# Trap-filled-limit voltage of a semi-insulating GaN:Fe buffer

## Result

Electrons are injected through one face of a layer of thickness $L$ and static permittivity $\varepsilon$. The layer holds a uniform density $N_t$ of empty acceptors. In the limit of complete filling with vanishing free charge, the voltage across the layer is

$$V_{\rm TFL}=\frac{qN_tL^2}{2\varepsilon},\qquad N_t=N_{\rm Fe}-N_D .$$

Here $N_{\rm Fe}$ is the density of Fe acceptors and $N_D<N_{\rm Fe}$ the density of ionised shallow donors.

## Setup and conventions

- $q>0$ is the elementary charge; an electron carries $-q$.
- The injecting contact is the plane $x=0$, the collecting contact the plane $x=L$.
- The potential is $\phi(0)=0$, $\phi(L)=V>0$. $V$ is the drop across the layer alone.
- $F=d\phi/dx$. The $x$ component of the electric field is $-F$, so electrons drift towards $+x$ when $F>0$.
- $J>0$ is the magnitude of the current density.
- The contact supplies electrons until the field at its face vanishes: $F(0)=0$.
- The layer normal is the $c$ axis. Spontaneous polarisation is uniform, so it gives no volume charge; its sheet charges are counted with the charges of the two contact planes.
- No holes are present, and each Fe acceptor binds at most one extra electron.

**Data.** $L$ = 3 µm, $N_t$ = 5 × 10¹⁶ cm⁻³, temperature 300 K. The relative static permittivity along $c$ is 10.4 (compiled value, Ioffe Institute). The donor density is assumed to be $N_D$ = 10¹⁶ cm⁻³, which gives $N_{\rm Fe}$ = 6.00 × 10¹⁶ cm⁻³.

**Value.** $V_{\rm TFL}$ = 391 V.

## Why the density is a difference

Let $f$ be the fraction of Fe acceptors that hold an electron. Their charge density is $-qN_{\rm Fe}f$, that of the donors $+qN_D$. The excess trapped electron density is therefore

$$n_t=N_{\rm Fe}f-N_D .$$

Complete filling, $f=1$, gives $n_t=N_{\rm Fe}-N_D=N_t$. The electrons given up by the donors already occupy part of the acceptors, and the donor charge balances them.

Before injection the layer is neutral, with free electron density $n_0$:

$$n_0+N_{\rm Fe}f_0=N_D .$$

The density of empty acceptors is then $N_{\rm Fe}(1-f_0)=N_t+n_0$. To bound $n_0$, take the occupancy at equilibrium as $f_0=n_0/(n_0+n_1)$, where $n_1$ is the free density at which half the acceptors are filled. Neutrality gives $N_{\rm Fe}f_0<N_D$, so

$$N_{\rm Fe}n_0<N_D(n_0+n_1)\quad\Rightarrow\quad n_0<\frac{N_D}{N_t}\,n_1 .$$

With an assumed $n_1$ = 10⁸ cm⁻³ the bound is 2.00 × 10⁷ cm⁻³. The count of empty acceptors and $N_t$ differ by less than this amount.

## Route 1: drift, trap kinetics and Poisson's equation

The plan is to write the steady state at a given current, bound its voltage from both sides, and let the bounds meet.

### Step 1. Occupancy

With capture coefficient $c_n$, steady exchange between the band and the acceptors requires

$$c_n n(1-f)=c_n n_1 f\quad\Rightarrow\quad f=\frac{n}{n+n_1}.$$

### Step 2. Free density at given current

Take the drift velocity

$$v(F)=v_s\frac{F}{F+F_s}.$$

It is linear in $F$ for $F\ll F_s$ and tends to $v_s$ for $F\gg F_s$. Diffusion is left out, so $J=qnv$ and

$$n=\frac{J}{qv_s}\left(1+\frac{F_s}{F}\right).$$

### Step 3. Poisson's equation in scaled form

The charge density is $-q(n+n_t)$, so

$$\frac{dF}{dx}=\frac{q}{\varepsilon}\left(n+N_{\rm Fe}f-N_D\right).$$

Define

$$F_L=\frac{qN_tL}{\varepsilon},\quad \xi=\frac xL,\quad s=\frac F{F_L},\quad m=\frac n{N_t},$$

$$k=\frac{J}{qv_sN_t},\quad \beta=\frac{F_s}{F_L},\quad \nu=\frac{n_1}{N_t},\quad \delta=\frac{N_D}{N_t}.$$

Then $N_{\rm Fe}/N_t=1+\delta$ and $m=k(1+\beta/s)$. Poisson's equation becomes

$$\frac{ds}{d\xi}=m+(1+\delta)\frac{m}{m+\nu}-\delta
=1+m-(1+\delta)\frac{\nu}{m+\nu},\qquad s(0)=0 .$$

In the last form, 1 is the charge of full traps, $m$ the free charge, and the last term the charge missing from empty traps.

The voltage is

$$V=\int_0^LF\,dx=F_LL\int_0^1s\,d\xi .$$

### Step 4. Lower bound

Since $m\ge k$, the empty fraction obeys

$$1-f=\frac{\nu}{m+\nu}\le\frac{\nu}{k}$$

at every point of the layer. Drop the positive term $m$ from the equation for $s$:

$$\frac{ds}{d\xi}\ge1-\eta,\qquad \eta=(1+\delta)\frac{\nu}{k}.$$

Take $\eta<1$. Integration from the contact gives $s\ge(1-\eta)\,\xi$.

### Step 5. Upper bound

Drop the negative term instead:

$$\frac{ds}{d\xi}\le a+\frac{k\beta}{s},\qquad a=1+k .$$

Compare $s$ with the function

$$u(\xi)=a\xi+\sqrt{2k\beta\xi}.$$

Direct differentiation gives

$$\frac{du}{d\xi}-a-\frac{k\beta}{u}
=\sqrt{\frac{k\beta}{2\xi}}-\frac{k\beta}{u}
=\frac{k\beta\,a\xi}{u\sqrt{2k\beta\xi}}>0 .$$

Suppose $s>u$ at some point. Go back to the last earlier point where $s=u$; one exists because $s(0)=u(0)=0$. Between the two points

$$\frac{d(s-u)}{d\xi}<k\beta\left(\frac1s-\frac1u\right)<0,$$

so $s-u$ falls from zero and cannot be positive. The contradiction proves $s\le u$.

### Step 6. Voltage

Integrate both bounds over $0<\xi<1$:

$$\frac{1-\eta}{2}\le\int_0^1s\,d\xi\le\frac{1+k}{2}+\frac23\sqrt{2k\beta}.$$

Multiply by $F_LL=qN_tL^2/\varepsilon$:

$$1-\eta\;\le\;\frac{V}{qN_tL^2/(2\varepsilon)}\;\le\;1+k+\frac43\sqrt{2k\beta}.$$

Now let $k\to0$ and $\nu/k\to0$ at fixed $\beta$ and $\delta$. The empty fraction goes to zero everywhere by Step 4, and both bounds go to 1. Hence

$$V\to V_{\rm TFL}=\frac{qN_tL^2}{2\varepsilon}.\qquad\blacksquare$$

### Step 7. What the limit says about the current

Put $k=\nu^p$ with $0<p<1$ and let $\nu\to0$. Both conditions hold for each such $p$, so each of these currents leads to the same voltage. The ratio of two of them, $\nu^{p-p'}$, grows without bound for $p<p'$. In the limit the current therefore rises at fixed voltage $V_{\rm TFL}$.

The conditions $\eta\ll1$ and $k\ll1$ translate into the current window

$$qv_sn_1\frac{N_{\rm Fe}}{N_t}\ll J\ll qv_sN_t .$$

### Step 8. Numerical check of the route

Assumed drift parameters of the model: $v_s$ = 2 × 10⁷ cm/s, $F_s$ = 4 × 10⁴ V/cm.

- Scale field: $F_L$ = 2.61 × 10⁶ V/cm.
- Lower end of the window: 3.85 × 10⁻⁴ A/cm².
- Upper end of the window: 1.60 × 10⁵ A/cm².
- Chosen current density: $J$ = 1 A/cm².
- Largest allowed empty fraction, $\nu/k$: 3.20 × 10⁻⁴.
- Lower bound on $V/V_{\rm TFL}$: $1-\eta$, with $\eta$ = 3.85 × 10⁻⁴.
- Upper bound on $V/V_{\rm TFL}$: 1 plus 5.89 × 10⁻⁴.

Numerical integration of the full equation of Step 3 uses $d\xi=ds/(ds/d\xi)$. The end value of $s$ is adjusted until $\xi=1$. The voltage comes out below $V_{\rm TFL}$ by the fraction 3.4 × 10⁻⁴, inside the two bounds.

The voltage from the full equation of Step 3 is compared with the two bounds of Step 6 as $J$ varies, with $L$ = 3 µm, $N_t$ = 5 × 10¹⁶ cm⁻³, $n_1$ = 10⁸ cm⁻³ and the other parameters held at their values above. Over the middle decades of current the three curves merge at $V_{\rm TFL}$. Towards low $J$ empty traps pull the voltage below this value, and towards high $J$ free charge raises it above.

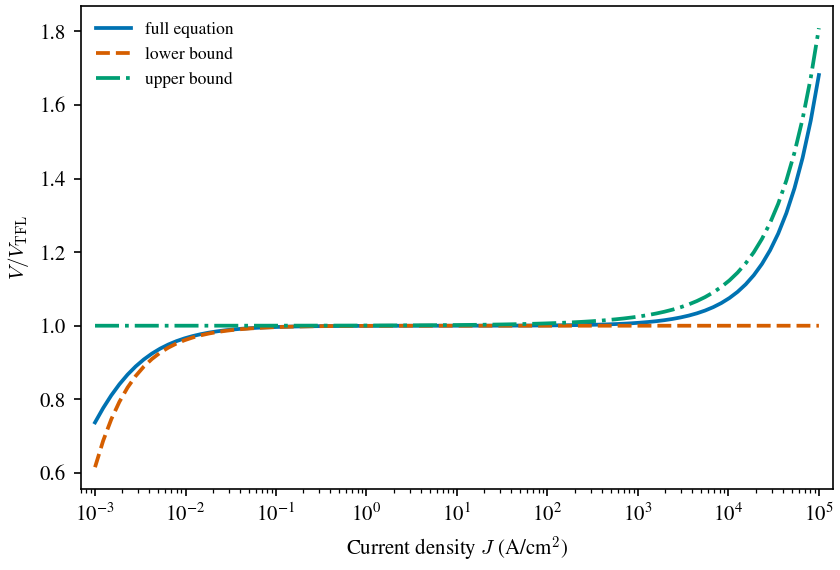

## Route 2: charge induced on the injecting contact

The plan is to cut the injected charge into thin sheets, find what each induces on the contact at $x=0$, and demand that the total charge there vanish. No current law and no trap kinetics enter.

### Step 1. One sheet between contacts at equal potential

Put a sheet of charge $-Q$ per area at $x$, with $Q>0$, and hold both contacts at zero potential. Let $\sigma$ be the charge per area induced on the contact at $x=0$.

Gauss's law gives the electric field component along $+x$:

- between contact and sheet, $E_1=\sigma/\varepsilon$;
- between sheet and far contact, $E_2=(\sigma-Q)/\varepsilon$.

Equal potentials require $E_1x+E_2(L-x)=0$. Hence

$$\sigma x+(\sigma-Q)(L-x)=0\quad\Rightarrow\quad \sigma=Q\left(1-\frac xL\right).$$

### Step 2. The applied voltage without injected charge

The empty layer is a plane capacitor. Its contact at $x=0$ is the negative one and carries $-\varepsilon V/L$ per area.

### Step 3. Superposition

The dielectric is linear, so the contributions add. Let $n_x(x)$ be the total injected electron density, trapped excess plus free. A sheet of thickness $dx$ has $Q=qn_x\,dx$. The total charge on the injecting contact is

$$\sigma_0=-\frac{\varepsilon V}{L}+q\int_0^Ln_x(x)\left(1-\frac xL\right)dx .$$

### Step 4. The injection condition

The field at the contact face is $\sigma_0/\varepsilon$. The condition $F(0)=0$ means $\sigma_0=0$, so

$$V=\frac q\varepsilon\int_0^L(L-x)\,n_x(x)\,dx .$$

Each injected electron counts with its distance from the collecting contact. An electron trapped near $x=0$ takes more voltage to hold than one trapped near $x=L$.

### Step 5. Complete filling

Set $n_x=N_t$ throughout, with no free charge:

$$V=\frac{qN_t}\varepsilon\int_0^L(L-x)\,dx=\frac{qN_tL^2}{2\varepsilon}=V_{\rm TFL}.\qquad\blacksquare$$

### Step 6. Why this voltage is a threshold

Write $n_x=n_t+n$, with $n_t\le N_t$ and $n\ge0$. Step 4 becomes

$$V=V_{\rm TFL}-\frac q\varepsilon\int_0^L(L-x)(N_t-n_t)\,dx+\frac q\varepsilon\int_0^L(L-x)\,n\,dx .$$

Three statements follow.

1. If all traps are full, the middle term is zero and $V\ge V_{\rm TFL}$. Complete filling cannot occur below $V_{\rm TFL}$.
2. If free charge is absent, $V\le V_{\rm TFL}$, with equality when the traps are full throughout the layer.
3. If $V>V_{\rm TFL}$, the last term must be positive. Free electrons are then present, because trapped charge alone accounts for at most $V_{\rm TFL}$.

### Step 7. Partial filling

Let the traps be full for $0<x<w$ and let the remainder of the layer stay neutral. Step 4 gives

$$V(w)=\frac{qN_t}\varepsilon\left(Lw-\frac{w^2}2\right)=V_{\rm TFL}\left[1-\left(1-\frac wL\right)^2\right].$$

| $w/L$ | $w$ (µm) | $V(w)/V_{\rm TFL}$ | $V(w)$ (V) |
|---|---|---|---|
| 1/4 | 0.750 | 7/16 | 171 |
| 1/2 | 1.50 | 3/4 | 294 |
| 3/4 | 2.25 | 15/16 | 367 |
| 1 | 3 | 1 | 391 |

Filling the first half of the layer, next to the injecting contact, takes three quarters of $V_{\rm TFL}$.

### Step 8. Stored charge

At complete filling the trapped charge per area has magnitude

$$Q_t=qN_tL=2\,\frac{\varepsilon}{L}\,V_{\rm TFL}.$$

Here it is 2.40 × 10⁻⁶ C/cm². The factor 2 comes from the mean distance $L/2$ between the trapped electrons and the collecting contact. Setting $Q_t$ equal to $\varepsilon V/L$ would place the whole charge at $x=0$ and return twice the voltage.

### Step 9. Effect of the donors

At fixed $N_{\rm Fe}$,

$$\frac{\partial V_{\rm TFL}}{\partial N_D}=-\frac{qL^2}{2\varepsilon}.$$

Doubling $N_D$ from its assumed value lowers $V_{\rm TFL}$ from 391 V to 313 V.

## What each route assumes

**Both routes**

- Plane geometry, with uniform $N_{\rm Fe}$, $N_D$ and $\varepsilon$.
- Donors that stay ionised, and acceptors that bind at most one extra electron each.
- Electrons as the sole mobile carriers.
- Zero field at the face of the injecting contact.
- $V$ measured across the layer, without drops in contacts or neighbouring layers.

**Route 1 in addition**

- A steady state with the same $J$ at each $x$.
- Drift without diffusion, with the stated velocity law.
- Exchange of electrons between acceptors and conduction band alone, with $n_1$ independent of field.
- The ordered limit $k\to0$, $\nu/k\to0$, which makes the traps full and the free charge vanish together.

In return, this route derives the filling from the current and gives explicit bounds at finite $J$. The parameters $v_s$, $F_s$ and $n_1$ appear in the bounds and drop out of the limit.

**Route 2 in addition**

- Linear superposition of the fields of sheets and contacts.
- Full traps and absent free charge as stated conditions for the equality $V=V_{\rm TFL}$.

This route needs no velocity law, no occupancy formula and no steady state. It holds at each instant at which $\sigma_0=0$. In return, it does not say which current flows or how long filling takes.

**Where they meet.** Insert $N_t-n_t=N_{\rm Fe}(1-f)$ and the bound $1-f\le\nu/k$ from Route 1 into Step 6 of Route 2. The missing trap charge then lowers $V/V_{\rm TFL}$ by at most

$$\frac{2}{N_tL^2}\int_0^L(L-x)\,N_{\rm Fe}\,\frac{\nu}{k}\,dx=(1+\delta)\frac\nu k=\eta ,$$

which is the lower bound of Route 1.